# Improper ferroelectric: which strain condition does the reading obey?

## The model

Take a single-domain model with the $n=3$ coupling of hexagonal YMnO$_3$. The faintness index $n$ is the lowest power of the primary order parameter $Q$ that couples linearly to the polarisation $P$. With $Q\ge 0$ dimensionless, $s$ a strain measured from the parent phase and $E$ the field, the energy density is

$$F=\frac{a_0(T-T_c)}{2}Q^2+\frac b4Q^4+d\,sQ^2+\frac C2s^2+\frac{(P-\chi_0gQ^3)^2}{2\chi_0}-EP .$$

The square contains the coupling $-gPQ^3$ and a sixth-order term that keeps $F$ bounded below. Here $\chi=\partial P/\partial E$ at $E=0$, so $\chi_0$ includes $\varepsilon_0$.

Assumed parameters: $a_0=$ 0.1 MPa/K, $b=$ 100 MPa, $d=$ 2 GPa, $C=$ 100 GPa, $\chi_0=$ 20 $\varepsilon_0$.

**Task.** The crystal settles stress-free at $T_c-T=$ 10 K. A small alternating field then probes it with the strain held fixed. The made-up reading is $\Delta\chi/\varepsilon_0=$ 0.1, where $\Delta\chi=\chi-\chi_0$. Find $g>0$.

## Wrong attempt

*This attempt is wrong.*

1. Zero stress gives $s=-dQ^2/C$, which turns $b$ into $B=b-2d^2/C=$ 20.0 MPa.
2. At $E=0$, the minimum is $Q^2=a_0(T_c-T)/B=$ 0.0500, with $P_s=\chi_0gQ^3$.
3. The field pushes on $Q$ with force $E\,dP_s/dQ$, against the curvature $2BQ^2$. Hence
$$\Delta\chi=\frac{(dP_s/dQ)^2}{2BQ^2}=\frac{9\chi_0^2g^2Q^2}{2B}.$$
4. Matching the reading gives $g=$ 5.01 × 10⁷ V/m.

**Predict:** what does the strain do in step 3 while the field alternates?

## The symptom

Step 1 ties $s$ to $Q$, so the strain moves with the field:

$$\frac{\delta s}{E}=-\frac{2dQ}{C}\frac{\delta Q}{E}=-\frac{3\chi_0g\,dQ}{BC}=\text{−5.95 pm/V}.$$

The task requires zero.

**Faulty line:** step 3. It derives a free-crystal susceptibility, but the reading is clamped. Steps 1 and 2 stand, because the crystal settled stress-free.

**Predict:** which coefficient replaces $B$ in the curvature?

## The mended derivation

Hold $s$ at $s_0=-dQ^2/C$. The curvature in $Q$, after $P$ is eliminated, is

$$a_0(T-T_c)+3bQ^2+2ds_0 .$$

Equilibrium requires $a_0(T-T_c)+bQ^2+2ds_0=0$. Subtracting this leaves $2bQ^2$, so

$$\Delta\chi=\frac{9\chi_0^2g^2Q^2}{2b}=\frac{9\chi_0^2g^2a_0(T_c-T)}{2bB}.$$

The factor $b$ comes from the clamped response and $B$ from the free equilibrium. The reading now gives

$$g=\frac{1}{3\chi_0Q}\sqrt{2b\,\Delta\chi}=\text{1.12 × 10⁸ V/m}.$$

**Predict:** does $\chi$ jump at $T_c$?

No. Above $T_c$, $Q=0$ and $\chi=\chi_0$; below it, $\Delta\chi$ grows linearly from zero, so the slope changes. Replacing $Q^3$ by $Q^n$ in the square, with integer $n\ge2$, gives

$$P_s=\chi_0gQ^n\propto(T_c-T)^{n/2},\qquad \Delta\chi=\frac{n^2\chi_0^2g^2}{2b}Q^{2n-4}.$$

For $n=2$ this is a step.

## Size of the error

The wrong coupling is too small by the factor $\sqrt{B/b}=$ 0.447, an error of 55.3 percent. Since $P_s$ is proportional to $g$, it is underestimated by the same fraction: 0.00992 instead of 0.0222 µC/cm². Put into the clamped formula, the wrong $g$ gives $\Delta\chi/\varepsilon_0=$ 0.0200, not 0.1. These values belong to the assumed model.

The free-strain and clamped-strain formulas for $\Delta\chi/\varepsilon_0$ are compared as functions of the coupling $g$, both for the crystal settled stress-free at $T_c-T=$ 10 K, with the other parameters as assumed above. At equal $g$ the free response is larger by the factor $b/B=$ 5.0. It therefore meets the reading already at 50.1 MV/m, whereas the clamped response meets it at 112 MV/m.

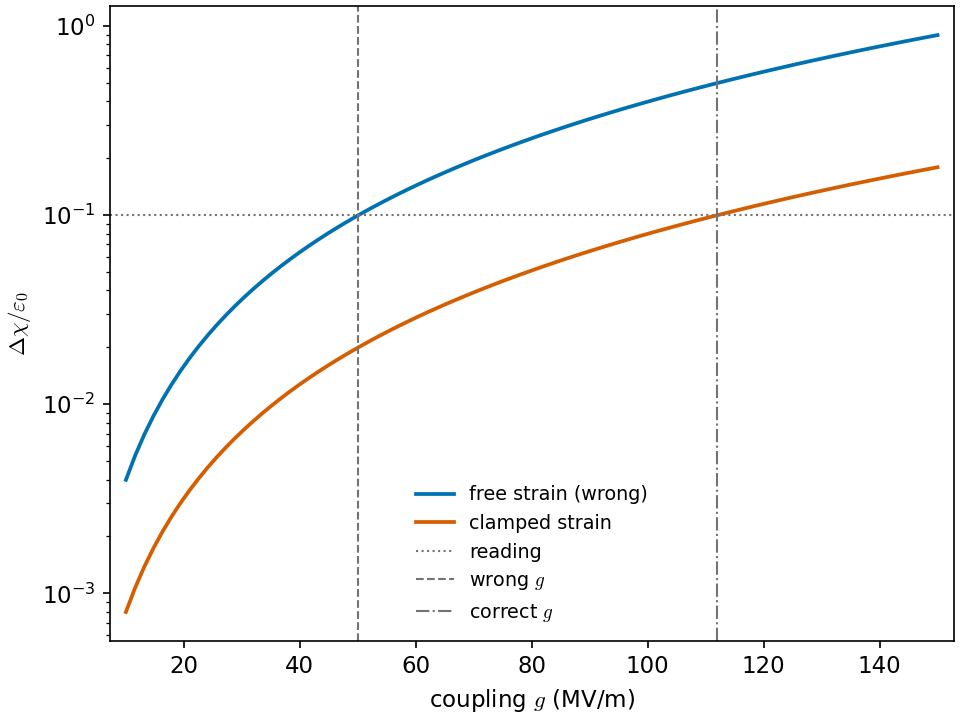

